\section{Fluctuation--dissipation relation and relaxation to the electron temperature}

The electronic levels of a metal form a continuum, so a moving nucleus can give up an arbitrarily small amount of energy to an electron--hole pair, and can receive energy from pairs that are thermally excited. Consider one nuclear coordinate $x$, with mass $M$ and momentum $p=M\dot x$, all other nuclei being held fixed. The electrons are a reservoir in equilibrium at the temperature $T_{\rm el}$, and $\beta=1/k_BT_{\rm el}$. The equation of motion to be studied is the Langevin equation
\begin{equation}
M\ddot x=-V'(x)-\eta\dot x+R(t).
\label{eq:langevin}
\end{equation}
Here $V$ is the potential of the mean force on a nucleus at rest, $\eta$ is a constant friction coefficient with the dimension of mass per time, and $R$ is a stationary random force of zero mean. We write $\gamma=\eta/M$ for the friction rate and $E$ for the ensemble mean of the nuclear energy, measured from the minimum of $V$. The noise spectrum is two-sided and symmetrised,
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,
\tfrac12\langle R(t)R(0)+R(0)R(t)\rangle ,
\label{eq:spectrum}
\end{equation}
so that the same definition serves for a classical force and for an operator.

Three statements are to be derived. The classical noise is fixed by the friction and the temperature,
\begin{equation}
\langle R(t)R(t')\rangle=2\eta k_BT_{\rm el}\,\delta(t-t').
\label{eq:fdt}
\end{equation}
A classical harmonic mode of frequency $\omega_0\gg\gamma$ relaxes according to
\begin{equation}
\frac{dE}{dt}=-\frac{\eta}{M}\,(E-k_BT_{\rm el}),\qquad T_1=\frac{M}{\eta},
\label{eq:relax}
\end{equation}
where $T_1$ is the time in which the excess energy falls by a factor $e$. In quantum theory $2k_BT_{\rm el}$ in the noise spectrum is replaced by $\hbar\omega\coth(\hbar\omega/2k_BT_{\rm el})$:
\begin{equation}
S(\omega)=\eta\,\hbar\omega\coth\frac{\hbar\omega}{2k_BT_{\rm el}}.
\label{eq:qfdt}
\end{equation}
The first derivation takes Eq.~\eqref{eq:langevin} as given and demands that the nucleus can be in equilibrium with the electrons. The second starts from an electronic Hamiltonian and calculates friction, noise and transition rates, with no demand on the final state of the nucleus.

\subsection{First derivation: stationarity of the thermal distribution}

\subsubsection*{From the Langevin equation to the phase-space density}

Let $R$ be Gaussian white noise of unknown strength, $\langle R(t)R(t')\rangle=S_0\,\delta(t-t')$, with $S_0$ independent of $x$ and $p$. During a short time $\Delta t$ it delivers an impulse of zero mean and variance $S_0\Delta t$, independent of the earlier motion. To first order in $\Delta t$ the increments from a given point $(x,p)$ have the moments
\begin{equation}
\langle\Delta x\rangle=\frac pM\,\Delta t,\qquad
\langle\Delta p\rangle=-(V'+\gamma p)\,\Delta t,\qquad
\langle(\Delta p)^2\rangle=S_0\,\Delta t .
\end{equation}
Since the impulse is Gaussian, all other moments are of higher order in $\Delta t$. Expand a smooth function $A(x,p)$ in the increments, average, and let $\Delta t\to0$. The result is
\begin{equation}
\frac{d\langle A\rangle}{dt}=\left\langle\frac pM\frac{\partial A}{\partial x}
-(V'+\gamma p)\frac{\partial A}{\partial p}
+\frac{S_0}{2}\frac{\partial^2A}{\partial p^2}\right\rangle .
\label{eq:generator}
\end{equation}
Write the averages as integrals over a density $\rho(x,p,t)$ that decays rapidly at infinity, and integrate by parts. Because $A$ is arbitrary, $\rho$ obeys the Fokker--Planck equation
\begin{equation}
\frac{\partial\rho}{\partial t}=-\frac pM\frac{\partial\rho}{\partial x}
+V'\frac{\partial\rho}{\partial p}
+\frac{\partial}{\partial p}\left(\gamma p\rho+\frac{S_0}{2}\frac{\partial\rho}{\partial p}\right).
\label{eq:kramers}
\end{equation}

\subsubsection*{The strength of the noise}

Let $V$ be confining, or let $x$ be periodic, so that the Boltzmann density $\rho_B\propto e^{-\beta H}$ with $H=p^2/2M+V(x)$ can be normalised. Its derivatives are $\partial_x\rho_B=-\beta V'\rho_B$ and $\partial_p\rho_B=-\beta p\rho_B/M$. The first two terms on the right of Eq.~\eqref{eq:kramers} therefore cancel for any $V$, and the remainder gives
\begin{equation}
\left.\frac{\partial\rho}{\partial t}\right|_{\rho=\rho_B}
=\left(\gamma-\frac{\beta S_0}{2M}\right)
\left(1-\frac{\beta p^2}{M}\right)\rho_B .
\end{equation}
For this to vanish at every $p$ it is necessary and sufficient that the first bracket be zero. Hence $S_0=2M\gamma/\beta=2\eta k_BT_{\rm el}$, which is Eq.~\eqref{eq:fdt}.

\subsubsection*{The energy balance}

Put $A=H$ in Eq.~\eqref{eq:generator}. The terms containing $V'$ cancel, friction removes the mean power $\gamma\langle p^2\rangle/M$, and noise supplies $S_0/2M=\gamma k_BT_{\rm el}$:
\begin{equation}
\frac{dE}{dt}=-\gamma\left(\frac{\langle p^2\rangle}{M}-k_BT_{\rm el}\right).
\label{eq:balance}
\end{equation}
On a flat potential all the energy is kinetic, $\langle p^2\rangle/M=2E$, and the equation closes at once:
\begin{equation}
\frac{dE}{dt}=-2\gamma\left(E-\tfrac12k_BT_{\rm el}\right)
\qquad\text{(free coordinate)}.
\label{eq:free}
\end{equation}

For a harmonic mode, $V=\tfrac12M\omega_0^2x^2$, the energy is shared between kinetic and potential parts, and three moments are needed. Define
\begin{equation}
u=E-k_BT_{\rm el},\qquad
L=\frac{\langle p^2\rangle}{2M}-\frac{M\omega_0^2\langle x^2\rangle}{2},\qquad
Q=\omega_0\langle xp\rangle .
\end{equation}
Then $\langle p^2\rangle/M=E+L$, and Eq.~\eqref{eq:generator} applied to $p^2$, $x^2$ and $xp$ yields
\begin{equation}
\frac{d}{dt}\begin{pmatrix}u\\L\\Q\end{pmatrix}
=(-\gamma+\mathsf N)\begin{pmatrix}u\\L\\Q\end{pmatrix},\qquad
\mathsf N=\begin{pmatrix}0&-\gamma&0\\-\gamma&0&-2\omega_0\\0&2\omega_0&0\end{pmatrix}.
\end{equation}
Take $\gamma<2\omega_0$ and set $\Omega^2=4\omega_0^2-\gamma^2$. Multiplication shows that $\mathsf N^3=-\Omega^2\mathsf N$, so the exponential series sums to
\begin{equation}
e^{\mathsf Nt}=1+\mathsf N\,\frac{\sin\Omega t}{\Omega}
+\mathsf N^2\,\frac{1-\cos\Omega t}{\Omega^2}.
\end{equation}
With initial values $u_0$, $L_0$ and $Q_0$, the first row gives
\begin{equation}
u(t)=e^{-\gamma t}\left[u_0-\frac{\gamma L_0}{\Omega}\sin\Omega t
+\frac{\gamma^2u_0+2\gamma\omega_0Q_0}{\Omega^2}\,(1-\cos\Omega t)\right].
\label{eq:moments}
\end{equation}
All terms after $u_0$ in the bracket are of first or higher order in $\gamma/\omega_0$. In the limit of weak damping $u=u_0e^{-\gamma t}$, which is the solution of Eq.~\eqref{eq:relax} with $T_1=M/\eta$. If the initial phase of the oscillation is uniformly distributed, then $L_0=Q_0=0$, and the relative deviation from the pure exponential is at most $2\gamma^2/\Omega^2$. The rate is half that of Eq.~\eqref{eq:free} because friction acts on the kinetic energy, which over a cycle is half the energy of the oscillator.

\subsubsection*{The quantum noise}

Now read Eq.~\eqref{eq:langevin} for the harmonic mode as a linear equation between operators, valid over a range of frequencies that includes $\omega_0$. Let the unknown spectrum $S(\omega)$ be bounded and continuous, and let $S$ and $\eta$ be properties of the electrons and the coupling, independent of $M$ and $\omega_0$. The amplitude $a=(M\omega_0x+ip)/\sqrt{2M}$ satisfies $E=\tfrac12\langle aa^\dagger+a^\dagger a\rangle$ and
\begin{equation}
\dot a=-i\omega_0a-\frac\gamma2\,(a-a^\dagger)+\frac{iR}{\sqrt{2M}} .
\end{equation}
Relative to $a$, the term in $a^\dagger$ rotates at the frequency $2\omega_0$, and it averages out in the limit $\gamma/\omega_0\to0$. Integration then gives
\begin{equation}
a(t)=a(0)\,e^{-(i\omega_0+\gamma/2)t}
+\frac{i}{\sqrt{2M}}\int_0^td\tau\,e^{-(i\omega_0+\gamma/2)\tau}R(t-\tau).
\end{equation}
If the initial state of the mode is uncorrelated with the noise, the cross terms vanish on averaging, and with Eq.~\eqref{eq:spectrum}
\begin{equation}
E(t)=E(0)\,e^{-\gamma t}+\frac1{2M}\int\frac{d\omega}{2\pi}\,S(\omega)\,
\frac{\bigl|1-e^{[i(\omega-\omega_0)-\gamma/2]t}\bigr|^2}{(\omega-\omega_0)^2+\gamma^2/4}.
\end{equation}
At fixed $\gamma t$ the kernel multiplying $S$ has a width proportional to $\gamma$, so in the same limit $S(\omega)$ may be replaced by $S(\omega_0)$. By Parseval's theorem the integral of the kernel over $d\omega/2\pi$ equals $\int_0^te^{-\gamma\tau}d\tau=(1-e^{-\gamma t})/\gamma$. Thus
\begin{equation}
E(t)=E(0)\,e^{-\gamma t}+\frac{S(\omega_0)}{2\eta}\,\bigl(1-e^{-\gamma t}\bigr).
\label{eq:coloured}
\end{equation}
The Boltzmann distribution over the levels $\hbar\omega_0(n+\tfrac12)$ has the mean energy
\begin{equation}
E_{\rm eq}=\hbar\omega_0\,
\frac{\sum_{n\ge0}(n+\tfrac12)\,e^{-n\beta\hbar\omega_0}}{\sum_{n\ge0}e^{-n\beta\hbar\omega_0}}
=\frac{\hbar\omega_0}{2}\coth\frac{\beta\hbar\omega_0}{2}.
\label{eq:eeq}
\end{equation}
If this distribution is to be stationary, Eq.~\eqref{eq:coloured} requires $S(\omega_0)=2\eta E_{\rm eq}$. For any $\omega_0$ in the range considered, the limit of weak damping can be reached by increasing $M$, which changes neither $S$ nor $\eta$. The condition therefore fixes the spectrum throughout that range, and it is Eq.~\eqref{eq:qfdt}. Differentiating Eq.~\eqref{eq:coloured} gives the quantum law of relaxation,
\begin{equation}
\frac{dE}{dt}=-\frac\eta M\,(E-E_{\rm eq}).
\label{eq:qrelax}
\end{equation}

\subsection{Second derivation: electron--hole pairs}

\subsubsection*{The force exerted by the electrons}

Let the electrons be independent fermions with a one-electron Hamiltonian $h(x)$. Its spin orbitals at $x=0$ are $|j\rangle$, with energies $\varepsilon_j$ and annihilation operators $c_j$. Keep the coupling to first order in $x$:
\begin{equation}
\hat H=\frac{p^2}{2M}+V_0(x)+\sum_j\varepsilon_jc_j^\dagger c_j-xF,\qquad
F=-\sum_{jl}g_{jl}\,c_j^\dagger c_l ,
\end{equation}
where $V_0$ is the bare nuclear potential and $g_{jl}=\langle j|\partial_xh|l\rangle$. Differentiating $h|l\rangle=\varepsilon_l|l\rangle$ gives $g_{jl}=(\varepsilon_l-\varepsilon_j)\langle j|\partial_xl\rangle$ for $j\ne l$, so the off-diagonal elements are the non-adiabatic derivative couplings multiplied by the level spacings. The coupling is treated to second order in $g$.

Define $R(t)=F(t)-\langle F\rangle$, with the time dependence and the average those of the uncoupled electrons. Their occupations are $f_j=f(\varepsilon_j)$, with $f(\varepsilon)=1/(e^{\beta(\varepsilon-\mu)}+1)$ and chemical potential $\mu$. The operator $c_j^\dagger c_l$ oscillates as $e^{i(\varepsilon_j-\varepsilon_l)t/\hbar}$, and Wick's theorem leaves one connected contraction:
\begin{equation}
\langle R(t)R(0)\rangle=\sum_{jl}|g_{jl}|^2f_j(1-f_l)\,
e^{i(\varepsilon_j-\varepsilon_l)t/\hbar}.
\end{equation}
Its unsymmetrised Fourier transform is
\begin{equation}
C(\omega)=\int dt\,e^{i\omega t}\langle R(t)R(0)\rangle
=2\pi\hbar\sum_{jl}|g_{jl}|^2f_j(1-f_l)\,
\delta(\varepsilon_l-\varepsilon_j-\hbar\omega).
\label{eq:pairs}
\end{equation}
Positive $\omega$ thus belongs to processes in which the electrons take up the energy $\hbar\omega$. In the continuum limit the couplings enter through the density
\begin{equation}
\Lambda(\varepsilon,\varepsilon')=\sum_{jl}|g_{jl}|^2\,
\delta(\varepsilon-\varepsilon_j)\,\delta(\varepsilon'-\varepsilon_l).
\label{eq:lambda}
\end{equation}
We adopt the wide-band limit: $\Lambda$ has the constant value $\Lambda_F$ in a window about $\mu$ whose width is taken to infinity relative to $\hbar|\omega|$ and $k_BT_{\rm el}$.

The remaining energy integral follows from the identity
\begin{equation}
f(\varepsilon)\,[1-f(\varepsilon+\hbar\omega)]
=\frac{f(\varepsilon)-f(\varepsilon+\hbar\omega)}{1-e^{-\beta\hbar\omega}} .
\end{equation}
The integral of the numerator over $\varepsilon$ vanishes at $\omega=0$, and its derivative with respect to $\hbar\omega$ is $-\int f'\,d\varepsilon=1$. It is therefore equal to $\hbar\omega$, and
\begin{equation}
C(\omega)=2\pi\hbar\Lambda_F\,\frac{\hbar\omega}{1-e^{-\beta\hbar\omega}} .
\label{eq:C}
\end{equation}
The odd part of this function will give the friction, and the even part the noise.

\subsubsection*{Friction and noise}

By the Kubo formula, the perturbation $-xF$ changes the mean force by $\int\chi(t-t')\,x(t')\,dt'$, where
\begin{equation}
\chi(t)=\frac i\hbar\,\theta(t)\,\langle[R(t),R(0)]\rangle
\end{equation}
and $\theta$ is the unit step. The averaged commutator is imaginary and odd in $t$. The transform $\chi(\omega)=\int dt\,e^{i\omega t}\chi(t)$ consequently has the imaginary part
\begin{equation}
\operatorname{Im}\chi(\omega)=\frac{C(\omega)-C(-\omega)}{2\hbar}
=\pi\hbar\Lambda_F\,\omega .
\end{equation}
The real part follows from the Kramers--Kronig relation with its static value subtracted,
\begin{equation}
\operatorname{Re}\chi(\omega)-\chi(0)=\frac{2\omega^2}{\pi}\,
\mathrm P\!\int_0^\infty\frac{\operatorname{Im}\chi(\omega')\,d\omega'}{\omega'(\omega'^2-\omega^2)}=0 .
\end{equation}
The principal value vanishes because $\operatorname{Im}\chi(\omega')/\omega'$ is constant and the substitution $\omega'\to\omega^2/\omega'$ reverses the sign of the integral. The static forces are collected in the potential, $V=V_0-\langle F\rangle x-\tfrac12\chi(0)x^2$, and the origin of $x$ is placed at its minimum. For a motion $x\propto e^{-i\omega t}$ the remaining mean force is $i\pi\hbar\Lambda_F\,\omega x=-\pi\hbar\Lambda_F\,\dot x$. This is a friction without memory, with
\begin{equation}
\eta=\pi\hbar\Lambda_F .
\label{eq:eta}
\end{equation}
Adding the fluctuation $R$ to the mean force gives Eq.~\eqref{eq:langevin}.

The symmetrised spectrum is the even part of Eq.~\eqref{eq:C}:
\begin{equation}
S(\omega)=\frac{C(\omega)+C(-\omega)}{2}
=\eta\hbar\omega\,\frac{1+e^{-\beta\hbar\omega}}{1-e^{-\beta\hbar\omega}}
=\eta\hbar\omega\coth\frac{\beta\hbar\omega}{2}.
\end{equation}
This is Eq.~\eqref{eq:qfdt}. Friction and noise contain the same factor $\Lambda_F$, so their ratio is independent of the coupling. Expansion at low frequency gives
\begin{equation}
S(\omega)=2\eta k_BT_{\rm el}\left[1+\frac{(\beta\hbar\omega)^2}{12}+\dots\right].
\label{eq:expansion}
\end{equation}
For motion with $\hbar\omega\ll k_BT_{\rm el}$ the spectrum is flat, and its inverse transform is Eq.~\eqref{eq:fdt}.

\subsubsection*{Relaxation of a harmonic mode}

The relaxation can be found directly from transition rates. For a harmonic $V$ write $x=x_0(b+b^\dagger)$, with $x_0^2=\hbar/2M\omega_0$ and $|\langle n-1|x|n\rangle|^2=nx_0^2$. The mode descends from level $n$ when an electron is lifted from an occupied orbital to an empty one lying $\hbar\omega_0$ higher. Fermi's golden rule gives
\begin{equation}
\Gamma_{n\to n-1}=\frac{2\pi}{\hbar}\,nx_0^2\sum_{jl}|g_{jl}|^2f_j(1-f_l)\,
\delta(\varepsilon_l-\varepsilon_j-\hbar\omega_0).
\end{equation}
By Eq.~\eqref{eq:pairs} this is $nx_0^2C(\omega_0)/\hbar^2$, and in the same way the upward rate is $(n+1)x_0^2C(-\omega_0)/\hbar^2$. With Eqs.~\eqref{eq:C} and \eqref{eq:eta} and the Bose function $n_B=1/(e^{\beta\hbar\omega_0}-1)$,
\begin{equation}
\Gamma_{n\to n-1}=\gamma\,n\,(n_B+1),\qquad
\Gamma_{n\to n+1}=\gamma\,(n+1)\,n_B .
\label{eq:rates}
\end{equation}
Suppose that these rates are small compared with $\omega_0$ for the occupied levels, that the initial state is diagonal in $n$, and that every transition finds the electrons in equilibrium. The populations $P_n$ then obey a master equation, which we write in terms of the net upward flux $J_n$ from $n$ to $n+1$:
\begin{equation}
\dot P_n=J_{n-1}-J_n,\qquad
J_n=\gamma\,(n+1)\,[\,n_BP_n-(n_B+1)P_{n+1}\,],
\end{equation}
with $J_{-1}=0$. Each upward step raises $n$ by one, so the mean quantum number $\bar n=\sum_nnP_n$ changes at the rate
\begin{equation}
\frac{d\bar n}{dt}=\sum_{n\ge0}J_n
=\gamma\,[\,n_B(\bar n+1)-(n_B+1)\,\bar n\,]=-\gamma\,(\bar n-n_B).
\end{equation}
The terms in $n_B\bar n$ cancel, which leaves a relaxation rate independent of temperature although both transition rates depend on it. Since $E=\hbar\omega_0(\bar n+\tfrac12)$ and $n_B+\tfrac12=\tfrac12\coth(\beta\hbar\omega_0/2)$, this is Eq.~\eqref{eq:qrelax}, with $T_1=M/\eta$. For $\hbar\omega_0\ll k_BT_{\rm el}$ the final energy tends to $k_BT_{\rm el}$, and Eq.~\eqref{eq:relax} follows.

In a stationary state all the $J_n$ are equal, and they vanish because $J_{-1}=0$. Hence
\begin{equation}
\frac{P_{n+1}}{P_n}=\frac{n_B}{n_B+1}=e^{-\hbar\omega_0/k_BT_{\rm el}} .
\end{equation}
The Boltzmann distribution at the electron temperature, which the first derivation demanded, is here a consequence of the Fermi occupations.

\subsection{A hot hydrogen atom on a metal surface}

To represent the slowing of a hot H atom on a surface such as Ag(111), take a rigid model surface whose potential is flat in the two lateral directions and harmonic along the normal. Its parameters are assumed, and the results are those of the model, not of silver. The mass is 1.008 amu and the electron temperature is 300 K.

Let displacement along the normal shift the energy of a single atomic orbital $|d\rangle$ with slope $\varepsilon_d'$. For orbitals of equal spin $g_{jl}=\varepsilon_d'\langle j|d\rangle\langle d|l\rangle$. With the projected density of states per spin, $\rho_d(\varepsilon)=\sum_j|\langle j|d\rangle|^2\delta(\varepsilon-\varepsilon_j)$, Eq.~\eqref{eq:lambda} factorises into $2\varepsilon_d'^2\rho_d(\varepsilon)\rho_d(\varepsilon')$, where the factor 2 counts the spins. For constant $\rho_d$, Eq.~\eqref{eq:eta} becomes
\begin{equation}
\eta=2\pi\hbar\,\varepsilon_d'^2\rho_d^2 .
\end{equation}
An assumed slope of 2 eV/\AA{} and an assumed $\rho_d$ of 0.1 eV$^{-1}$ give a friction coefficient of 1.60 amu/ps, a friction rate of 1.58 ps$^{-1}$ and a relaxation time $T_1$ of 0.632 ps.

For the lateral motion assume the classical Langevin equation with the same $\eta$ and with independent white noise in each direction. Adding Eq.~\eqref{eq:free} for the two directions shows that the mean lateral energy approaches $k_BT_{\rm el}$ at the rate $2\gamma$. It falls from $E_i$ to $E_f$ in the time
\begin{equation}
t_s=\frac{T_1}{2}\ln\frac{E_i-k_BT_{\rm el}}{E_f-k_BT_{\rm el}} .
\end{equation}
Slowing from 2 eV to 0.2 eV takes 0.767 ps. The average of Eq.~\eqref{eq:langevin} shows that the mean velocity decays as $v_ie^{-\gamma t}$, with $v_i=\sqrt{2E_i/M}$. The mean displacement thus tends to $v_iT_1$, which is 12.4 nm.

For the normal vibration assume $\hbar\omega_0$ to be 120 meV. The ratio $\omega_0/\gamma$ is then 115, so the mode is weakly damped; in the classical solution \eqref{eq:moments} with random initial phase, the bound $2\gamma^2/\Omega^2$ is 38 parts per million. The ratio $\hbar\omega_0/k_BT_{\rm el}$ is 4.64, and the quantum energy relaxes to $E_{\rm eq}$ of Eq.~\eqref{eq:eeq}, here 61.2 meV, whereas white noise would lead to $k_BT_{\rm el}$, which is 25.9 meV. The noise spectrum at $\omega_0$ exceeds its classical value by the same factor, 2.37. With electrons at 3000 K this factor falls to 1.018, approaching unity as in Eq.~\eqref{eq:expansion}, while $T_1$ is unchanged.

Up to what frequency can the noise be treated as white? The figure shows the spectrum of Eq.~\eqref{eq:qfdt} divided by its classical value $2\eta k_BT_{\rm el}$, a ratio independent of $\eta$, against $\hbar\omega$ for electrons at 300 K and at 3000 K. At 300 K the spectrum is nearly flat only up to about $k_BT_{\rm el}$, or 25.9 meV, and at the 120 meV of the normal vibration it is already close to the zero-point limit $\eta\hbar\omega$, whereas at 3000 K it stays near the white-noise value over the whole range shown.

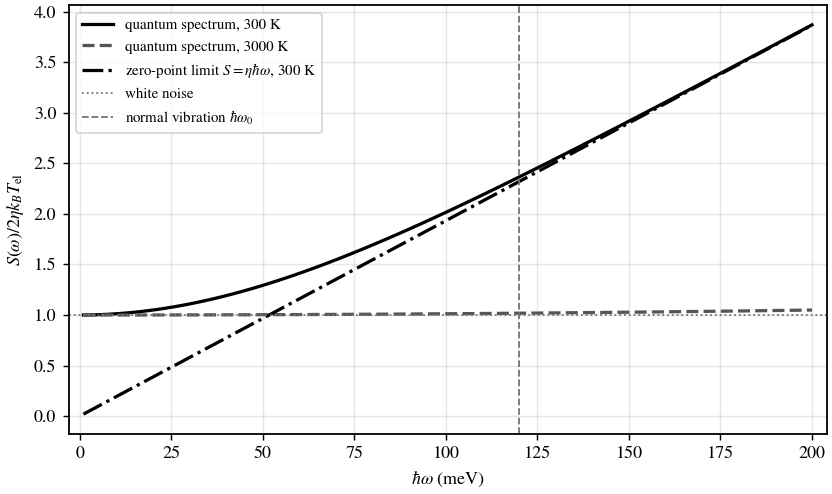

\subsection{What each route assumes}

\paragraph{The stationarity route.}
The form of the Langevin equation is a premise, with a constant friction that has no memory. The value of $\eta$ is an input, and no model of the electrons is used. In the classical part the noise is Gaussian and white, and the Boltzmann density at $T_{\rm el}$ is required to be stationary. These premises give Eqs.~\eqref{eq:fdt} and \eqref{eq:balance} for any potential with a normalisable Boltzmann density and for any strength of friction. Equation~\eqref{eq:relax} needs in addition a harmonic potential and $\gamma\ll\omega_0$. The quantum part assumes a linear operator equation, a bounded and continuous spectrum that does not depend on the mass or frequency of the mode, an initial state uncorrelated with the noise, and stationarity of the Boltzmann level populations in the limit of weak damping.

\paragraph{The electron--hole route.}
The premises concern the electrons and the coupling. The electrons are independent fermions with Fermi occupations, their levels form a continuum, and the wide-band limit holds. The coupling is linear in $x$ and is kept to second order. These premises give the absence of memory, the value of $\eta$ and the quantum spectrum, of which white noise is the limit $\hbar\omega\ll k_BT_{\rm el}$. The calculation concerns the two-time correlation of the force, so Gaussian statistics are not assumed. The master equation needs in addition a harmonic mode, an initial state diagonal in $n$ and transition rates small compared with $\omega_0$. The thermal distribution of the nucleus is a result.

\paragraph{Premises common to both.}
The other nuclei are fixed, so the electrons are the sole reservoir, and $T_{\rm el}$ stays constant while they absorb the energy of the mode. Under these conditions, and for a weakly damped harmonic mode ($\gamma\ll\omega_0$), the single coefficient $\eta$ sets both the strength of the noise and the time $T_1=M/\eta$, and it cancels from the final energy, which is determined by $T_{\rm el}$ and $\omega_0$.